# Second-order correction to the impulse approximation

## Premises and notation

I treat one classical, nonrelativistic, elastic collision between an ion of mass $M_1$ and laboratory energy $E_0$ and an atom of mass $M_2$ at rest. In the centre-of-mass frame a particle of reduced mass $\mu$, incoming speed $v$ and energy $E_c=\mu v^2/2=E_0M_2/(M_1+M_2)$ moves in a central potential $V(r)$ with impact parameter $p>0$. I count the deflection $\Theta$ as positive for repulsion, put $U=V/E_c$, and expand at fixed $p$:

$$\Theta=\Theta_1+\Theta_2+\dots,\qquad \Theta_n\propto E_c^{-n}.$$

I take $V$ to be smooth for $r>0$, with $d^kV/dr^k=O(r^{-m-k})$ at large $r$ for $k=0,1,2,\dots$ and some $m>0$. The result I want, for $m>3/2$, is

$$\Theta_2=-\frac{1}{4E_c^2}\frac{d}{dp}\left\{\frac1p\frac{d}{dp}\int_p^\infty\frac{V(r)^2\,r^3\,dr}{\sqrt{r^2-p^2}}\right\}.\tag{1}$$

For a radial function $f$ I define an integral along half of the undeflected path and a derivative:

$$A[f]=\int_p^\infty\frac{f(r)\,r\,dr}{\sqrt{r^2-p^2}}=\int_0^\infty f\!\left(\sqrt{p^2+z^2}\right)dz,\qquad Df=\frac1r\frac{df}{dr}.$$

In the second form of $A$ the limits do not depend on $p$, and $\partial f/\partial p=p\,Df$. Hence, when the integrals converge,

$$\frac1p\frac{d}{dp}A[f]=A[Df].\tag{2}$$

The integral in (1) is $E_c^2A[r^2U^2]$. Its integrand is $O(z^{2-2m})$, which is why I ask for $m>3/2$.

## Route 1: change of variable in the deflection integral

Conservation of energy and angular momentum gives

$$\Theta=\pi-2p\int_{r_0}^\infty\frac{dr}{r^2\sqrt{1-U(r)-p^2/r^2}},\tag{3}$$

where $r_0$ is the outermost zero of the radicand. Both the lower limit and the singularity there move with $E_c$. To fix them in place I introduce

$$\rho=r\sqrt{1-U(r)}$$

and assume that $\rho$ increases with $r$ for $r\ge r_0$. The turning point becomes $\rho=p$, and (3) becomes

$$\Theta=\pi-2p\int_p^\infty\frac{d\ln r}{d\rho}\,\frac{d\rho}{\sqrt{\rho^2-p^2}}.$$

I write $r=\rho\,e^{L(\rho)}$, so that $d\ln r/d\rho=1/\rho+dL/d\rho$. The term $1/\rho$ contributes $\pi/(2p)$ to the integral and cancels the leading $\pi$. With $\rho$ as the radial variable in $A$ and $D$, what remains is

$$\Theta=-2p\,A[DL].\tag{4}$$

The energy now enters through $L$ alone. By the definition of $\rho$, this function solves

$$L=-\tfrac12\ln\left[1-U(\rho e^{L})\right].$$

I expand the logarithm and the argument of $U$, with a prime for the radial derivative and all functions taken at $\rho$:

$$L=\tfrac12U+\tfrac12\rho\,U'L+\tfrac14U^2+O(E_c^{-3}).$$

The first order is $L_1=U/2$. Inserting it on the right gives the second order,

$$L_2=\tfrac14\left(U^2+\rho\,UU'\right)=\tfrac18D\!\left(\rho^2U^2\right).$$

I put $L_1$ and $L_2$ into (4) and rename the integration variable $r$:

$$\Theta_1=-p\,A[DU],\qquad \Theta_2=-\frac p4\,A\!\left[D^2(r^2U^2)\right].\tag{5}$$

For $m>1$, identity (2) turns the first of these into the impulse formula,

$$\Theta_1=-\frac{1}{E_c}\frac{d}{dp}\int_p^\infty\frac{V(r)\,r\,dr}{\sqrt{r^2-p^2}}.\tag{6}$$

For $m>3/2$, I apply (2) twice to the second:

$$\Theta_2=-\frac p4\left(\frac1p\frac{d}{dp}\right)^2A[r^2U^2]=-\frac14\frac{d}{dp}\left\{\frac1p\frac{d}{dp}A[r^2U^2]\right\}.$$

This is (1).

## Route 2: iteration of Newton's equation

I start again, with Cartesian coordinates $(x,z)$ in the plane of the orbit and the scaled time $\tau=vt$. Dots denote $d/d\tau$, and the subscripts $x$ and $z$ denote partial derivatives. Since $\mu v^2=2E_c$, the equations of motion are

$$\ddot x=-\tfrac12U_x,\qquad \ddot z=-\tfrac12U_z.$$

For $m>1$ I can require the orbit to approach $x=p$, $z=\tau$ as $\tau\to-\infty$. The outgoing speed is again $v$, so

$$\sin\Theta=\dot x(\infty)=-\frac12\int_{-\infty}^\infty U_x\big(x(\tau),z(\tau)\big)\,d\tau.\tag{7}$$

The sine has no quadratic term, so the first two orders of the right side are $\Theta_1$ and $\Theta_2$.

**First order.** I write $x=p+\xi$ and $z=\tau+\zeta$. From here on, $U(\tau)$ and its derivatives are evaluated on the straight line $(p,\tau)$, where $\partial/\partial x$ is $\partial/\partial p$. Integration of the equations of motion gives the first-order displacements

$$\xi(\tau)=-\frac12\int_{-\infty}^\tau(\tau-\sigma)\,U_x(\sigma)\,d\sigma,\qquad \zeta(\tau)=-\frac12\int_{-\infty}^\tau U(\sigma)\,d\sigma.$$

On the straight line, (7) gives $\Theta_1=-dA[U]/dp$, which is (6).

**Second order.** Expanding the force in (7) about the straight line produces a transverse and a longitudinal part:

$$\Theta_2=\Theta_\perp+\Theta_\parallel,\qquad \Theta_\perp=-\frac12\int_{-\infty}^\infty\xi\,U_{xx}\,d\tau,\qquad \Theta_\parallel=-\frac12\int_{-\infty}^\infty\zeta\,U_{xz}\,d\tau.$$

I integrate the longitudinal part by parts. The boundary term vanishes because $\zeta$ is bounded and $U_x\to0$. With $\dot\zeta=-U/2$,

$$\Theta_\parallel=-\frac14\int_{-\infty}^\infty UU_x\,d\tau=-\frac14\frac{d}{dp}A[U^2].\tag{8}$$

The transverse part is a double integral:

$$\Theta_\perp=\frac14\iint_{\sigma<\tau}(\tau-\sigma)\,U_{xx}(\tau)\,U_x(\sigma)\,d\sigma\,d\tau.$$

Both $U_x$ and $U_{xx}$ are even along the line. Reversing the signs of $\tau$ and $\sigma$ therefore shows that the half-plane $\sigma>\tau$, with weight $|\tau-\sigma|$, gives the same value. Averaging the two halves and using the product rule, I get

$$\Theta_\perp=\frac1{16}\frac{dJ}{dp},\qquad J=\iint|\tau-\sigma|\,U_x(\tau)\,U_x(\sigma)\,d\sigma\,d\tau,$$

where $J$ extends over the whole plane. I fold its four quadrants onto the first. The weights add to $2|\tau-\sigma|+2(\tau+\sigma)=4\max(\tau,\sigma)$, and the symmetry between $\tau$ and $\sigma$ gives

$$J=8\int_0^\infty d\sigma\,U_x(\sigma)\int_\sigma^\infty\tau\,U_x(\tau)\,d\tau.$$

A central force obeys $\tau U_x=pU_z$ on the line, so the inner integral equals $-pU(\sigma)$. Thus $J=-4p\,dA[U^2]/dp$ and

$$\Theta_\perp=-\frac14\frac{d}{dp}\left\{p\frac{d}{dp}A[U^2]\right\}.\tag{9}$$

Adding (8) and (9), I obtain

$$\Theta_2=-\frac14\frac{d^2}{dp^2}\left\{p\,A[U^2]\right\}.\tag{10}$$

**Conversion to (1).** I use (2), then $r^2=p^2+z^2$ and $zD=\partial/\partial z$:

$$\frac1p\frac{d}{dp}A[r^2U^2]=2A[U^2]+p^2A[D(U^2)]+\int_0^\infty z\,\frac{\partial (U^2)}{\partial z}\,dz.$$

The last integral is $-A[U^2]$ by parts, and the middle term is $p\,dA[U^2]/dp$. The right side is therefore $d\{pA[U^2]\}/dp$, which makes (10) identical to (1).

## The Coulomb limit

I take $V=\kappa e^{-r/a}/r$, with screening length $a$ and $\kappa=Z_1Z_2q_e^2/(4\pi\varepsilon_0)$, where $Z_1$ and $Z_2$ are the atomic numbers and $q_e$ is the elementary charge. The substitution $z=p\sinh t$ gives modified Bessel functions: $A[e^{-r/a}/r]=K_0(p/a)$ and $A[e^{-2r/a}]=pK_1(2p/a)$. With $b=\kappa/E_c$, $K_0'=-K_1$ and $(yK_1)'=-yK_0$, equations (6) and (1) yield

$$\Theta_1=\frac ba\,K_1\!\left(\frac pa\right),\qquad \Theta_2=-\frac{b^2}{a^2}\,K_1\!\left(\frac{2p}a\right).$$

Since $K_1(y)\sim1/y$ at small $y$, the limit $a\to\infty$ gives $\Theta_1\to b/p$ and $\Theta_2\sim-b^2/(2ap)\to0$.

For the unscreened potential the integral in (1) diverges, but (5) still applies and gives zero because $r^2U^2$ is constant. This agrees with Rutherford's formula, $\Theta=2\arctan(b/2p)=b/p-b^3/(12p^3)+\dots$. The error of the impulse formula then starts at third order, and $\Theta_2$ does not estimate it.

## Error estimate for Ga on GaAs

I model the collisions of a Ga ion of 80 keV with the screened potential above, using an assumed screening length of 0.012 nm for both target species. I fit $V=C/r^2$ to it by matching value and slope. The logarithmic slope $-(1+r/a)$ equals $-2$ at $r=a$, so $C=\kappa a\,e^{-1}$. I then use this fit at all $r$, and the numbers below belong to that model.

The ion has $Z_1=$ 31 and a mass of 68.93 amu.

- An As partner, with $Z_2=$ 33 and a mass of 74.92 amu, gives $E_c=$ 41.7 keV and $C=$ 6.50 eV nm².
- A Ga partner with the ion's mass gives $E_c=$ 40 keV and $C=$ 6.11 eV nm².

Let $\chi=C/(E_cp^2)$. The integrals in (6) and (1) are $\pi C/(2p)$ and $\pi C^2/(2p)$, so

$$\Theta_1=\frac\pi2\chi,\qquad \Theta_2=-\frac{3\pi}8\chi^2.$$

Route 2 splits the second term into $\Theta_\parallel=3\pi\chi^2/16$ and $\Theta_\perp=-9\pi\chi^2/16$. The longitudinal lag increases the deflection, and the outward displacement reduces it by three times as much.

For this potential the radicand in (3) is $1-p^2(1+\chi)/r^2$, which gives the closed form

$$\Theta=\pi\left[1-(1+\chi)^{-1/2}\right].\tag{11}$$

Its Taylor series reproduces both terms. Its second derivative with respect to $\chi$ is $-(3\pi/4)(1+\chi)^{-5/2}$, so Taylor's theorem with the Lagrange remainder gives, for every $\chi>0$,

$$0<\Theta_1-\Theta<|\Theta_2|,\qquad \frac{|\Theta_2|}{\Theta_1}=\frac34\chi.$$

In this model the second-order term is thus an upper bound on the error of the impulse formula. For the As partner I find:

| $p$ (nm) | $\chi$ | $\Theta_1$ (mrad) | $\Theta_2$ (mrad) | $\Theta$ from (11) (mrad) | $\Theta_1-\Theta$ (mrad) |
|---|---|---|---|---|---|
| 0.02 | 0.390 | 612.91 | -179.36 | 477.11 | 135.80 |
| 0.03 | 0.173 | 272.40 | -35.43 | 241.42 | 30.98 |
| 0.05 | 0.0624 | 98.07 | -4.59 | 93.70 | 4.37 |
| 0.1 | 0.0156 | 24.52 | -0.29 | 24.23 | 0.28 |

To keep the error below a fraction $\eta$ of $\Theta_1$, it suffices that

$$p\ge\sqrt{\frac{3C}{4\eta E_c}},\qquad\text{equivalently}\qquad \Theta_1\le\frac{2\pi}{3}\eta.$$

For $\eta=$ 0.05 this means $\Theta_1\le$ 105 mrad, or $p\ge$ 0.0484 nm for As and $p\ge$ 0.0479 nm for Ga.

The impact parameter $p$ varies in the plot, where I compare $\Theta_1$ and $\Theta_1+\Theta_2$ with the exact deflection (11) for the As partner, at fixed $E_c=$ 41.7 keV and $C=$ 6.50 eV nm². The impulse formula lies above the exact curve and the second-order sum below it, and both fail as $p$ decreases and $\chi$ approaches 1. To the right of the line at $p=$ 0.0484 nm, the error of the impulse formula is less than the fraction $\eta=$ 0.05 of $\Theta_1$.

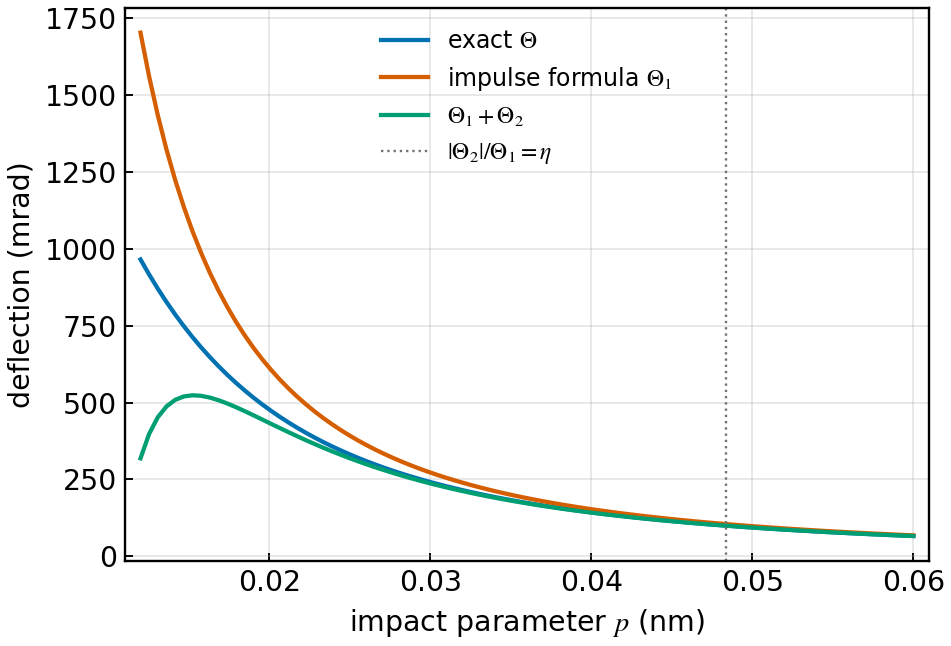

## What each route assumes

**Both routes** assume an isolated classical elastic collision, a smooth central potential independent of energy, and an expansion at fixed $p>0$ in which $|U|$ and $|rU'|$ are small along the path. They determine coefficients without establishing that the series converges. For (11), the branch point at $\chi=-1$ sets the radius of convergence in $\chi$ to 1. With the As partner the series therefore converges for $p>$ 0.0125 nm and diverges at smaller $p$.

**Route 1** uses both conservation laws and needs $\rho(r)$ to be invertible outside the turning point, which is ensured by

$$\frac{d\rho^2}{dr}=r\left[2(1-U)-rU'\right]>0.$$

A monotonically falling repulsive potential meets this condition, since $U'\le0$ and $1-U\ge p^2/r^2$ along the orbit. I also assume that the expansion of $L$ can be differentiated and integrated term by term. The integrals in (5) converge for any $m>0$, so this route covers the Coulomb potential directly.

**Route 2** needs neither a turning point nor an inversion. It uses energy conservation to fix the outgoing speed, and central symmetry for the evenness of $U_x$ and the relation $\tau U_x=pU_z$. It needs $m>1$ for $\zeta$ to exist, so it reaches the Coulomb case as a limit of screened potentials. I also assume that the expansion in $1/E_c$ commutes with the limit $\tau\to\infty$. Although $\xi$ grows linearly on the outgoing branch, $\xi U_{xx}$ is $O(\tau^{-m-1})$, so the second-order integral converges.

In both routes the stronger condition $m>3/2$ enters at the last step, where the derivatives are moved outside the integral to give (1).